Correlation length of a model Nb–O chain from the transfer operator

Problem

Model one Nb–O chain of cubic KNbO₃ as an isolated continuous line of length L with periodic ends. The field φ(x) is the off-centre displacement of Nb. It has n = 1 component for displacement along the chain, or n = 2 for displacement in the normal plane, taken as isotropic. The Ginzburg–Landau functional is

F[φ] = ∫ dx [(c/2)|dφ/dx|² + V(φ)],  V = V₀(|φ|²/φ₀² − 1)².

Assume the temperature-independent values c = 750 eV/nm, V₀ = 0.15 eV/nm, φ₀ = 0.02 nm and a cell length a = 0.4 nm. All results belong to this model, not to the crystal. Boltzmann's constant is k.

(a) Find the free energy per length f and the correlation length ξ for L → ∞. Is there a transition at T > 0?
(b) Find ξ at low T for n = 1.
(c) Do the same for n = 2.
(d) Evaluate ξ at 800 K and 400 K and compare with numerical diagonalisation.

Solution

(a) Transfer operator

Cut the line into slices of length ε. Convention: each slice carries the measure (c/(2πkTε))^(n/2) dⁿφ, which fixes the zero of f. Then Z = ∫ Dφ exp(−F/kT) = Tr K^(L/ε), with kernel

K(φ,φ′) = (c/(2πkTε))^(n/2) exp[−c|φ − φ′|²/(2εkT) − ε(V(φ) + V(φ′))/(2kT)].

The gradient factor is a normalised Gaussian of variance εkT/c per component. Apply K to a smooth ψ and expand in φ′ − φ. To first order in ε,

Kψ = ψ + (εkT/(2c))∇²ψ − (εV/kT)ψ = (1 − εH/kT)ψ,

H = −((kT)²/(2c))∇² + V(φ).  (1)

Here ∇ acts on φ, and the eigenvalues Eⱼ of H are energies per length. For ε → 0, Z = Σⱼ exp(−LEⱼ/kT). For L → ∞ the lowest level dominates, and inserting φ at 0 and x gives

⟨φ(x)·φ(0)⟩ = Σⱼ |⟨j|φ|0⟩|² exp[−(Eⱼ − E₀)|x|/kT].

The ground state is nodeless and non-degenerate, hence even in φ, so the term j = 0 vanishes. With E₁ the lowest level that φ couples to it,

f = −(kT/L) ln Z = E₀,  ξ = kT/(E₁ − E₀).  (2)

V grows without bound, so the spectrum is discrete. For T > 0 the gap is therefore positive and ξ is finite. By analytic perturbation theory the isolated level E₀ is analytic in T. There is no transition at T > 0 for either n.

(b) n = 1: tunnelling

A kink joining −φ₀ to φ₀ obeys (c/2)(dφ/dx)² = V. Its profile, width and energy are

φ = φ₀ tanh(x/w),  w = φ₀√(c/(2V₀)),  σ = 2V₀ ∫ sech⁴(x/w) dx = 8V₀w/3.

Set u = φ/φ₀ and g = kT/(2V₀w) = 4kT/(3σ). For either n, (1) and (2) become

h = H/V₀ = −g²∇ᵤ² + (u² − 1)²,  ξ = 2wg/Δ,  (3)

where Δ = (E₁ − E₀)/V₀.

Take g ≪ 1. Near u = 1 the potential is 4(u − 1)², with lowest level 2g and normalised state (2/(πg))^(1/4) exp[−(u − 1)²/g]. Continue this state into the barrier as χ = A(u) exp[−S(u)/g]. Orders g⁰ and g¹ of hχ = 2gχ give

S′ = u² − 1,  2(S′A′ − A) + S″A = 0.

Matching at u = 1,

S = u³/3 − u + 2/3,  A = (2/(πg))^(1/4) · 2/(1 + u).

The two lowest states are ψ₀,₁ = [χ(u) ± χ(−u)]/√2. Multiply each eigenvalue equation by the other state, subtract and integrate over u > 0:

Δ ∫₀^∞ ψ₀ψ₁ du = g²ψ₀(0)ψ₁′(0).

To leading order the integral is 1/2 and χ′(0) = χ(0)/g. Hence

Δ = 4gχ(0)² = 16√(2g/π) exp[−4/(3g)].

Since 4/(3g) = σ/kT, (3) gives

ξ ≈ (w/4)√(πkT/(6σ)) exp(σ/kT),  kT ≪ σ.  (4)

(c) n = 2: rotation

Write u in polar coordinates (r, θ). States proportional to exp(imθ) acquire the term g²m²/r² in h, and φ couples m = 0 to m = ±1. For g ≪ 1 the radial function is confined to |r − 1| ∼ √g, so Δ = g² to leading order. Define the phase stiffness ρₛ = cφ₀² = 2V₀w², for which the gradient energy per length at r = 1 is (ρₛ/2)(dθ/dx)². Then (3) gives

ξ ≈ 2w/g = 2ρₛ/kT,  g ≪ 1.  (5)

(d) Numbers

w = φ₀√(c/(2V₀)) = 1 nm
σ = (8/3) × 0.15 eV/nm × 1 nm = 0.400 eV
ρₛ = 750 eV/nm × (0.02 nm)² = 0.300 eV·nm

At 800 K, kT = 0.0689 eV and σ/kT = 5.80. Then

n = 1: ξ ≈ 0.250 nm × 0.300 × 331 = 24.9 nm
n = 2: ξ ≈ 2ρₛ/kT = 0.600 eV·nm ÷ 0.0689 eV = 8.70 nm

Diagonalising h in a harmonic-oscillator basis gives Δ, and so ξ from (3), without the premise g ≪ 1.

Quantity | 800 K | 400 K
g | 0.230 | 0.115
n = 1, ξ from (4) | 24.9 nm | 5820 nm
n = 1, ξ by diagonalisation | 31.1 nm | 6400 nm
n = 2, ξ from (5) | 8.70 nm | 17.4 nm
n = 2, ξ by diagonalisation | 4.82 nm | 13.9 nm

At both temperatures (4) lies below the diagonalisation and (5) above it. Both relative deviations are smaller at the lower temperature.

The plot below shows ξ from (4) and (5) against T on a logarithmic ξ axis, for fixed w = 1 nm, σ = 0.400 eV and ρₛ = 0.300 eV·nm, with the diagonalisation results at 400 K and 800 K as points. On cooling, ξ rises almost as exp(σ/kT) for n = 1, but only as 1/T for n = 2.

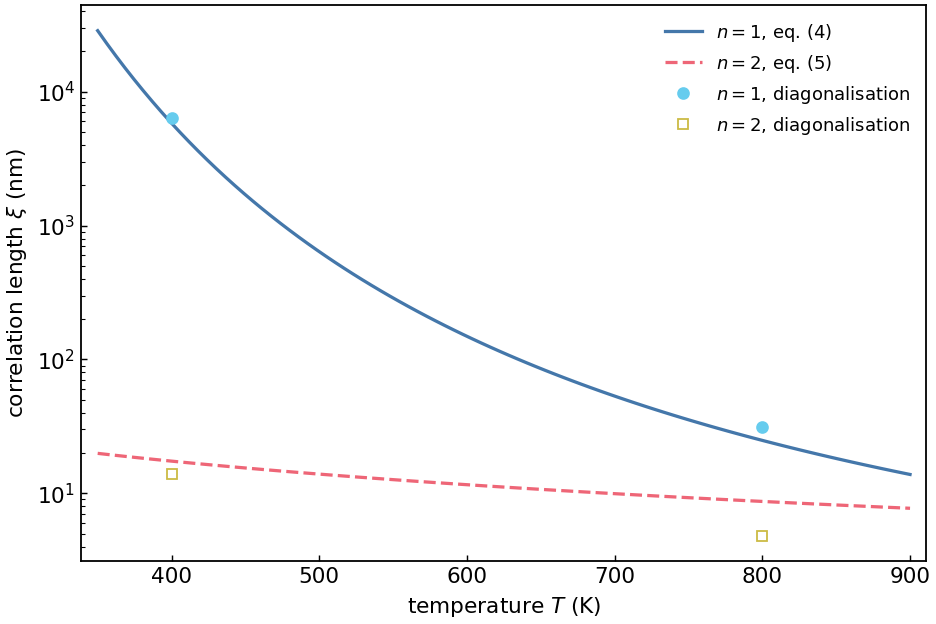

By diagonalisation, ξ at 800 K spans 78 cells for n = 1 and 12 cells for n = 2. Cooling to 400 K multiplies these lengths by 206 and 2.88, respectively.